# Germane decomposition: predicting how the rate constant responds

Germane, dilute in hydrogen, flows through a heated zone at 800 K and loses H₂ in the gas phase:

$$\mathrm{GeH_4 \rightarrow GeH_2 + H_2}.$$

**Question.** Starting from this state, one condition at a time is changed:

1. The gas temperature rises by 20 K.
2. The barrier in the model is revised downward by 0.05 eV.
3. Two soft vibrations of the transition state drop from 500 to 400 cm⁻¹.
4. Every hydrogen atom in germane is replaced by deuterium.
5. The total pressure is doubled at fixed temperature and composition.

In which direction does the high-pressure rate constant $k_\infty$ move, and by what factor? One formula answers all five cases. It follows from averaging the rate constant of molecules with a definite energy over a thermal population.

## From energy-resolved rates to a thermal rate

Let $E$ be the vibrational energy of a germane molecule, measured from its zero-point level. RRKM theory gives the rate constant at this energy as

$$k(E)=\frac{W(E-E_0)}{h\,\rho(E)}\quad (E\ge E_0),\qquad k(E)=0\quad (E<E_0).$$

Here $\rho(E)$ is the reactant's density of states. $W(\varepsilon)$ is the number of transition-state levels with energy up to $\varepsilon$, measured from the transition state's own zero-point level. The reaction coordinate is left out of $W$. The barrier $E_0$ is the difference between the two zero-point levels. The premises are a statistical distribution of energy within the molecule, no recrossing of the transition state and no tunnelling.

Suppose that collisions keep the reactant in a Boltzmann distribution. With $\beta=1/(k_BT)$, the probability density of energy is

$$P(E)=\frac{\rho(E)e^{-\beta E}}{Q},\qquad Q=\int_0^\infty \rho(E)e^{-\beta E}\,dE .$$

The density $\rho$ is smoothed so that it is positive above $E_0$, and the smoothing is taken to leave $Q$ equal to the sum over the discrete levels. The thermal average is then

$$k_\infty=\int_{E_0}^{\infty}k(E)P(E)\,dE=\frac{1}{hQ}\int_{E_0}^{\infty}W(E-E_0)\,e^{-\beta E}\,dE .$$

The reactant density has cancelled inside the integral and survives in $Q$. Substituting $\varepsilon=E-E_0$ takes out the barrier factor:

$$k_\infty=\frac{e^{-\beta E_0}}{hQ}\int_0^\infty W(\varepsilon)e^{-\beta\varepsilon}\,d\varepsilon .$$

Now $W$ is a staircase that rises by one at each transition-state level $\varepsilon_i$. Each level therefore contributes

$$\int_{\varepsilon_i}^{\infty}e^{-\beta\varepsilon}\,d\varepsilon=k_BT\,e^{-\beta\varepsilon_i}.$$

The sum of $e^{-\beta\varepsilon_i}$ over all levels is the partition function $Q_{\rm ts}$. Hence

$$\boxed{k_\infty=\frac{k_BT}{h}\,\frac{Q_{\rm ts}}{Q}\,e^{-E_0/k_BT}}$$

This is the transition-state-theory rate constant. The prefactor $k_BT/h$ comes from integrating the staircase.

## The model and its starting point

All molecular parameters below are assumed, so the numerical results belong to the model. Germane has five atoms and hence nine vibrations. The transition state has eight, because one degree of freedom has become the reaction coordinate. All are treated as harmonic oscillators.

| Species | Number of modes | Assumed wavenumber (cm⁻¹) |
|---|---:|---:|
| GeH₄ | 4 | 2100 |
| GeH₄ | 5 | 850 |
| Transition state | 3 | 2000 |
| Transition state | 3 | 800 |
| Transition state | 2 | 500 |

The assumed barrier is $E_0=$ 2.2 eV. The moments of inertia of reactant and transition state are assumed equal, and rotation is treated as a separate spectator, so its contribution cancels.

The transition state is assumed to hold its two departing hydrogens in unequal positions. An ordered pair can be chosen from four hydrogens in $4\times3$ ways, which gives $L=$ 12 equivalent paths. Both $W$ and $Q_{\rm ts}$ count the levels of all these paths.

For a mode of wavenumber $\tilde\nu$, define $u=hc\tilde\nu/(k_BT)$. Its partition function from the zero-point level is $1/(1-e^{-u})$. Therefore

$$Q=\prod_{i=1}^{9}\frac{1}{1-e^{-u_i}},\qquad
Q_{\rm ts}=L\prod_{j=1}^{8}\frac{1}{1-e^{-u_j'}} .$$

At the starting temperature, $Q=$ 3.72 and $Q_{\rm ts}=$ 83.5. The rate constant is $k_\infty=$ 5.17 s⁻¹. Each response is now stated as a factor $F$, the new rate constant divided by this one.

## Change 1: a hotter gas

**Reasoning.** Heating populates the energies above the barrier, so $k_\infty$ should rise. The barrier exponential alone gives a first size. With $T'=T+\Delta T$,

$$\ln F\approx\frac{E_0}{k_B}\left(\frac1T-\frac1{T'}\right)=\frac{E_0}{k_BT}\,\frac{\Delta T}{T'} .$$

The ratio $E_0/k_BT$ is 31.9, and it multiplies the small relative temperature change. The estimate is $F\approx$ 2.18.

The remaining temperature dependence follows from the logarithmic derivative of the boxed result. Define the activation energy as $E_a=-d\ln k_\infty/d\beta$. Since $-d\ln Q/d\beta$ is the mean thermal energy $U$,

$$E_a=E_0+k_BT+U_{\rm ts}-U,\qquad U=\sum_i\frac{hc\tilde\nu_i}{e^{u_i}-1},$$

with the corresponding sum over eight modes for $U_{\rm ts}$. The sign is now secured. $U$ increases with temperature and reaches 0.180 eV at the upper temperature, which is below $E_0$. Thus $E_a$ is positive throughout the interval.

**Calculation.** At the starting temperature, $E_a=$ 2.30 eV. Treating it as constant over the interval gives $F\approx$ 2.25. Evaluating the boxed formula at both temperatures gives

$F=$ 2.25.

The constant-$E_a$ estimate differs from this value by 0.031 %. The full response exceeds the estimate from the barrier exponential alone, because the prefactor also rises.

## Change 2: a lower barrier

**Reasoning.** Lower the barrier by $\delta$ and keep all vibrations and the temperature fixed. More transition-state levels become accessible at a given $E$, so the rate rises. At energy $\varepsilon=E-E_0$ above the old barrier, the energy-resolved rate changes by

$$\frac{W(\varepsilon+\delta)}{W(\varepsilon)} .$$

This ratio depends on energy. For a classical count of eight oscillators, $W\propto\varepsilon^8$ and the ratio is $(1+\delta/\varepsilon)^8$. It equals 3.79 at $\varepsilon=4k_BT$ and 1.43 at $\varepsilon=16k_BT$.

The thermal average has a simpler response. In the integral for $k_\infty$, a shift of the barrier is absorbed by a shift of the integration variable. What remains is

$$F=e^{\delta/k_BT}$$

for any $W$ whose thermal integral converges. The comparison of $\delta$ with $k_BT$, which is 0.0689 eV here, sets the size.

**Calculation.** For $\delta=$ 0.05 eV,

$F=$ 2.07.

The thermal factor lies between the two energy-resolved factors above. Applying either of those to the whole gas would give a wrong response.

The plot below shows the energy-resolved factor of the classical count against $\varepsilon/k_BT$, with the thermal factor as a horizontal line, for $\delta=$ 0.05 eV and $T=$ 800 K. The energy-resolved factor falls as the energy rises and crosses the thermal one at $\varepsilon\approx$ 7.6 $k_BT$. Molecules closer to the barrier respond more strongly than the gas as a whole, and those at higher energy respond more weakly.

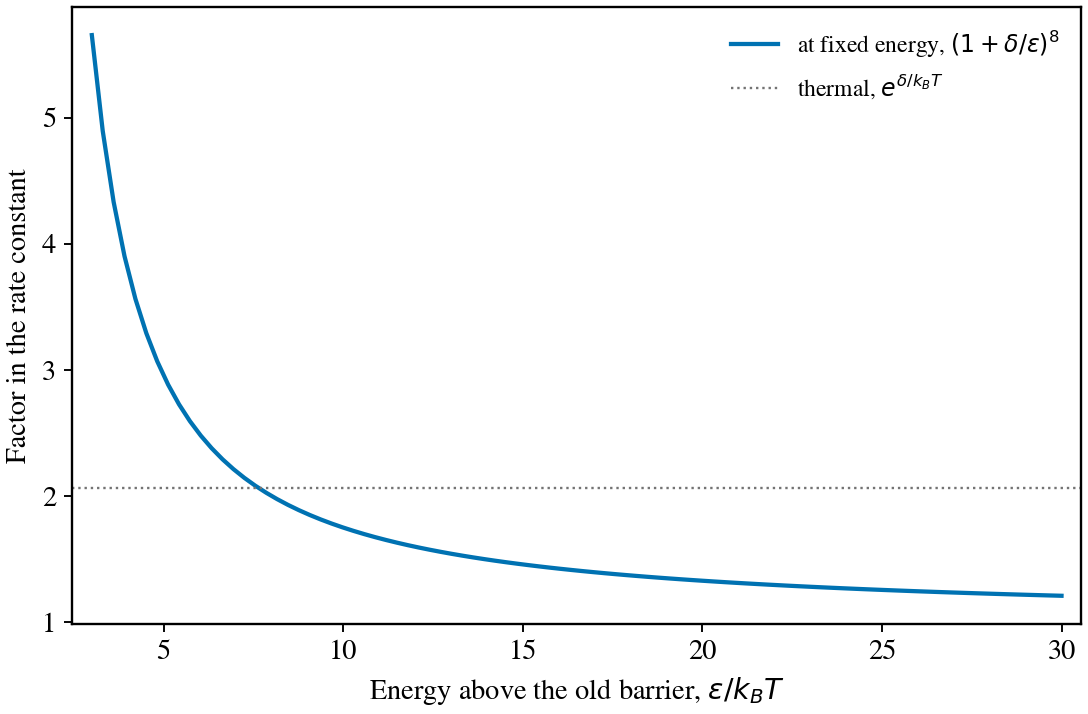

The same exponential converts a temperature change into an equivalent barrier change. To cancel the heating in Change 1, the barrier at $T'$ would have to rise by $k_BT'\ln F$, with the factor $F$ from Change 1. That amounts to 0.0575 eV.

## Change 3: a looser transition state

**Reasoning.** Softer vibrations place more levels below a given energy. $W$ and $Q_{\rm ts}$ grow, and $k_\infty$ rises. The size depends on what is held fixed.

### The barrier between zero-point levels is fixed

Let the wavenumber of a mode be multiplied by $s$, with $0<s<1$. Its contribution to the response is

$$\frac{1-e^{-u}}{1-e^{-su}} .$$

The function $1-e^{-u}$ is concave and vanishes at $u=0$. Hence $1-e^{-su}>s(1-e^{-u})$, and the factor per mode lies between 1 and $1/s$. For two modes, the response must lie below $1/s^2=$ 1.56.

### The potential-energy barrier is fixed

Let $V_0$ be the potential energy at the saddle point minus that at the reactant minimum. The zero-point energies enter through

$$E_0=V_0+\frac{hc}{2}\left(\sum_{j=1}^{8}\tilde\nu_j'-\sum_{i=1}^{9}\tilde\nu_i\right).$$

Softening a transition-state mode now also lowers $E_0$. Combining its zero-point factor with its partition function gives

$$\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)} .$$

The response per mode becomes $\sinh(u/2)/\sinh(su/2)$. For $x>0$, the function $\sinh x/x$ increases with $x$, so this factor is larger than $1/s$. The same number that was an upper bound has become a lower bound.

**Calculation.** The two responses are:

- with $E_0$ fixed, $F=$ 1.34;
- with $V_0$ fixed, $F=$ 1.60.

The difference is the zero-point energy. In the second case $E_0$ falls by 0.0124 eV, half the decrease in the vibrational quantum for each of the two modes. A statement that a mode has softened therefore has to say which barrier was held fixed.

## Change 4: deuterium in place of hydrogen

**Reasoning.** The potential-energy surface is unchanged, so $V_0$ is fixed. In this model the germanium atom is taken as immobile and the mass of each hydrogen is doubled. Every vibrational wavenumber is then multiplied by $s=1/\sqrt2$. The moments of inertia all double and their ratio is unchanged. The number of equivalent paths also stays the same.

Two effects compete. The reactant has the greater zero-point energy and loses more of it, which raises $E_0$. The partition functions change as well. Their combined effect is found by using the $\sinh$ form for every mode:

$$F=\frac{\prod_{i=1}^{9}f(u_i)}{\prod_{j=1}^{8}f(u_j')},\qquad f(u)=\frac{\sinh(su/2)}{\sinh(u/2)} .$$

The function $f$ decreases with $u$, because

$$\frac{d\ln f}{du}=\frac12\left[s\coth\frac{su}{2}-\coth\frac u2\right]<0 .$$

The inequality follows from the fact that $x\coth x$ increases for $x>0$.

Now pair the modes. Three of the four upper reactant modes pair with the three upper transition-state modes. The five lower reactant modes pair with the other five transition-state modes. In each pair the reactant mode has the higher wavenumber, so each pair contributes a factor below 1. One reactant mode at 2100 cm⁻¹ remains. It follows that

$$F<f(u_{\rm left})<s,$$

where $u_{\rm left}$ belongs to the unpaired mode. The last inequality holds because $f$ starts from $s$ at $u=0$ and decreases. The rate constant must fall, and $F$ must lie below 0.548.

**Calculation.** The barrier $E_0$ rises by 0.0590 eV, which alone gives a factor 0.425. The ratio $Q_{\rm ts}/Q$ changes by a factor 1.12, which opposes part of that fall. Together,

$F=$ 0.477.

The rate constant of GeH₄ is thus 2.10 times that of GeD₄ in this model.

## Change 5: a higher pressure

**Reasoning.** The boxed formula contains temperature and molecular levels, but no pressure. As long as the Boltzmann premise holds before and after the change, the response is $F=1$.

The number of reactions per volume and time does respond. For an ideal gas with germane mole fraction $y$,

$$r=k_\infty n,\qquad n=\frac{yp}{k_BT} .$$

**Calculation.** Doubling $p$ doubles $n$ and therefore $r$, while $k_\infty$ stays the same. This relation also corrects Change 1 when the volumetric rate is wanted. Heating at fixed pressure dilutes the gas by $T/T'$, so $r$ grows by a factor 2.20 rather than by the full factor in $k_\infty$.

## What the reactor outlet sees

Take isothermal plug flow with a residence time $\tau=$ 0.1 s in the heated zone. Let H₂ elimination be the sole loss of germane, and leave the reverse reaction out of the model. The balance $dn/dt=-k_\infty n$ holds at constant gas density and gives the converted fraction

$$X=1-e^{-k_\infty\tau} .$$

The residence time is held fixed for every entry below.

| Condition | Factor in $k_\infty$ | $k_\infty$ (s⁻¹) | Conversion (%) |
|---|---:|---:|---:|
| Starting point | 1 | 5.17 | 40.4 |
| Hotter gas | 2.25 | 11.7 | 68.8 |
| Lower barrier | 2.07 | 10.7 | 65.6 |
| Softer modes, $E_0$ fixed | 1.34 | 6.91 | 49.9 |
| Softer modes, $V_0$ fixed | 1.60 | 8.27 | 56.3 |
| Deuterated germane | 0.477 | 2.46 | 21.8 |
| Doubled pressure | 1 | 5.17 | 40.4 |

The conversion changes by a smaller ratio than the rate constant. The concavity used for the soft modes explains this too: for $F>1$,

$$1-e^{-Fk_\infty\tau}<F\left(1-e^{-k_\infty\tau}\right).$$

For $F<1$ the inequality is reversed, so a slower reaction also loses less conversion than proportionality would suggest.

The five predictions follow one procedure. First identify whether the change acts on $T$, $E_0$, $Q_{\rm ts}$ or $Q$. Next check whether a change of vibrations also moves the zero-point levels. Then form the ratio of the two values of $k_\infty$, and convert it to a volumetric rate or a conversion with the balance that applies to the reactor.